# Inertial spreading of a molten solder drop

I follow a spherical drop of radius $R$, density $\rho$, surface tension $\gamma$ and dynamic viscosity $\eta$. It touches a flat, rigid pad at $t=0$, and $r(t)$ is the radius of the wetted disc.

My premises are these. The liquid is a Newtonian, incompressible continuum. Gravity, the surrounding gas, solidification and reaction with the pad are left out. "Well-wetted" means that the contact angle, measured through the liquid, is zero and stays zero during spreading. Outside the meniscus the drop keeps its spherical shape. I work to leading order in $r/R$.

## Problem 1: What pulls the contact line outward?

Find the capillary pressure difference that drives the liquid when the wetted disc has radius $r\ll R$.

**Solution.** The gas gap between sphere and pad at distance $r$ from the axis has height

$$h=R-\sqrt{R^2-r^2}\simeq\frac{r^2}{2R}.$$

The slope of the sphere there is of order $r/R$, so the gap is locally parallel. The meniscus closing it joins the drop surface smoothly above and meets the pad at zero angle below. Its cross-section is a semicircle of radius $h/2$, with the gas on the concave side. The liquid behind it is therefore below ambient pressure by

$$\Delta p=\frac{2\gamma}{h}=\frac{4\gamma R}{r^2}.$$

Two other capillary pressures exist. The curvature around the axis contributes $\gamma/r$, a fraction $r/(4R)$ of $\Delta p$. The interior of the drop contributes $2\gamma/R$, a fraction $r^2/(2R^2)$. Both fractions vanish as $r/R\to0$.

I check the factor by energy. An advance $dr$ closes a ring of area $2\pi r\,dr$. It removes drop surface worth $\gamma$ per area, and wetting the pad releases another $\gamma$ by Young's equation at zero angle. The energy released is $4\pi\gamma r\,dr$. Dividing by the swept volume $2\pi rh\,dr$ gives $2\gamma/h$ again.

## Problem 2: The spreading law

Let inertia alone resist the motion. Find $r(t)$.

**Solution.** I close the flow problem with one number. The pressure needed to set the liquid moving is taken as $\kappa\rho\dot r^2$, with $\kappa$ a constant independent of $r$. Then

$$\kappa\rho\,\dot r^2=\frac{4\gamma R}{r^2}
\quad\Longrightarrow\quad
r\dot r=A,\qquad A=2\sqrt{\frac{\gamma R}{\kappa\rho}}.$$

With $r(0)=0$, integration gives $r^2=2At$, that is

$$\boxed{\,r=C\left(\frac{\gamma R}{\rho}\right)^{1/4}t^{1/2},\qquad C=\frac{2}{\kappa^{1/4}}\,}$$

The fourth root makes $C$ insensitive to the closure: raising $\kappa$ from 1 to 16 lowers $C$ from 2 to 1. The exponent $1/2$ does not depend on $\kappa$ at all. It comes from a driving pressure proportional to $1/r^2$.

## Problem 3: How long does this stage last?

Estimate the duration by extending the law to $r=R$. Then test how much the parabolic gap matters to the estimate.

**Solution.** Setting $r=R$ in $r^2=2At$ gives

$$t_R=\frac{R^2}{2A}=\frac{\tau}{C^2}=\frac{\sqrt\kappa}{4}\,\tau,\qquad \tau=\sqrt{\frac{\rho R^3}{\gamma}}.$$

This is a scale for the duration, since $r/R$ is no longer small at the end.

For the test I keep $\kappa\rho\dot r^2=2\gamma/h$ but insert the full spherical gap. With $y=r/R$,

$$t_R'=\sqrt\kappa\,\tau\int_0^1\sqrt{\frac{1-\sqrt{1-y^2}}{2}}\;dy=\frac{2(\sqrt2-1)}{3}\sqrt\kappa\,\tau.$$

The coefficient changes from $1/4$ to 0.276. The scale $\tau$ stays, and with it the growth of the duration as $R^{3/2}$.

## Problem 4: Where does viscosity enter?

Find the contact radius at which the inertial law predicts a Reynolds number of one, based on the gap height.

**Solution.** On the inertial law $\dot r=A/r$, so

$$\mathrm{Re}=\frac{\rho\dot r h}{\eta}=\frac{\rho A}{2\eta R}\,r=\frac{r}{r_c},\qquad
r_c=\frac{2\eta R}{\rho A}=\sqrt\kappa\,\mathrm{Oh}\,R,\qquad
\mathrm{Oh}=\frac{\eta}{\sqrt{\rho\gamma R}}.$$

The Reynolds number grows with $r$, so viscosity matters first and inertia later. The gap height at $r_c$ is

$$h_c=\frac{r_c^2}{2R}=\frac{\kappa\eta^2}{2\rho\gamma},$$

which does not contain the drop radius.

## Problem 5: A law through the crossover

Add a viscous stress to the balance and solve for the motion.

**Solution.** I model the viscous resistance as $\kappa\eta\dot r/h$, with the same factor $\kappa$ as the inertial term. This is a second closure premise. The balance becomes

$$\kappa\rho\dot r^2+\kappa\eta\frac{\dot r}{h}=\frac{4\gamma R}{r^2}.$$

With $x=r/r_c$, $s=At/r_c^2$ and $u=dx/ds$ it reduces to

$$x^2u^2+u=1,\qquad u=\frac{2}{1+\sqrt{1+4x^2}}.$$

The two terms on the left are the inertial and viscous shares of the driving pressure, so $u$ is itself the viscous share. The shares are equal, at one half each, when $x=\sqrt2$.

Integrating $ds=dx/u$ from $x=0$ gives

$$s=\frac{x}{2}+\frac{x\sqrt{1+4x^2}}{4}+\frac{\operatorname{arsinh}(2x)}{8}.$$

The two limits are:

- For $x\to0$, $s\to x$. The line moves at the constant speed $A/r_c=2\gamma/(\kappa\eta)$.
- For $x\to\infty$, $s\to x^2/2$, which is the inertial law. The relative delay in reaching a given radius tends to $1/x=r_c/r$.

## Problem 6: An indium microbump

Apply both laws to a model indium microbump of radius 5 µm. Locate the viscous crossover, and compare the laws at 1, 10 and 100 ns.

**Solution.** I assume a density of 7000 kg/m³, a surface tension of 0.55 N/m, a viscosity of 0.0015 Pa s and a closure number $\kappa=$ 4. The results below belong to this model.

The closure gives $C=$ 1.41. The inertial time is $\tau=$ 1260 ns, and the law extended to $r=R$ gives a duration of 631 ns.

The Ohnesorge number is 0.0108, which leads to $r_c=$ 108 nm. Inertial and viscous shares are equal at $\sqrt2\,r_c=$ 153 nm, reached after 1.17 ns. The crossover therefore lies at the very start of spreading, at less than one twentieth of the bump radius.

To get the radius at a given time I compute $s=At/r_c^2$, solve the relation of Problem 5 for $x$, and multiply by $r_c$.

| Time (ns) | Inertial law, $r$ (nm) | Crossover law, $r$ (nm) | Viscous share $u$ | Gap $h$ (nm) |
|---|---|---|---|---|
| 1 | 199 | 137 | 0.538 | 1.86 |
| 10 | 630 | 570 | 0.173 | 32.4 |
| 100 | 1990 | 1930 | 0.0544 | 374 |

At 1 ns viscosity takes more than half of the driving pressure, and the inertial law overestimates the contact radius by 46 percent. At 100 ns the overestimate has fallen to 2.9 percent.

Two premises can be checked against the table. In the first row the gap is 1.86 nm, so that row rests on applying continuum hydrodynamics at this height. In the last row the parabola lies 3.9 percent below the true spherical gap.

The crossover law starts along the constant-speed line and bends over towards the inertial law, with the point of equal shares at 1.17 ns lying in the bend. The curves give the contact radius against time for the model bump of radius 5 µm, with $\rho$, $\gamma$, $\eta$ and $\kappa$ held at the values assumed above. Before 1 ns the gap is even smaller than in the first row of the table, so that part shows the limit of the model equations and not a tested continuum result.

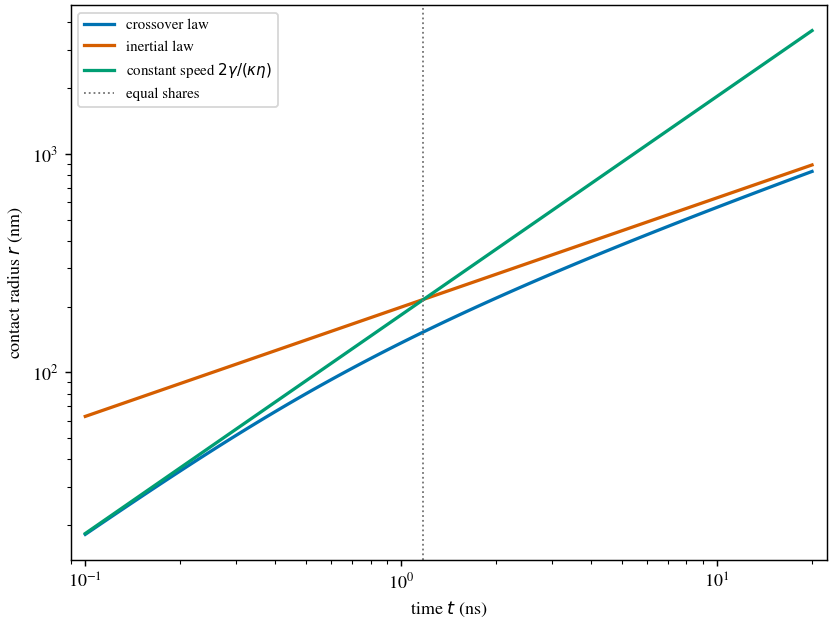

For this model bump, then, $r=C(\gamma R/\rho)^{1/4}t^{1/2}$ describes the later part of the tabulated interval, while the first nanosecond calls for the crossover law.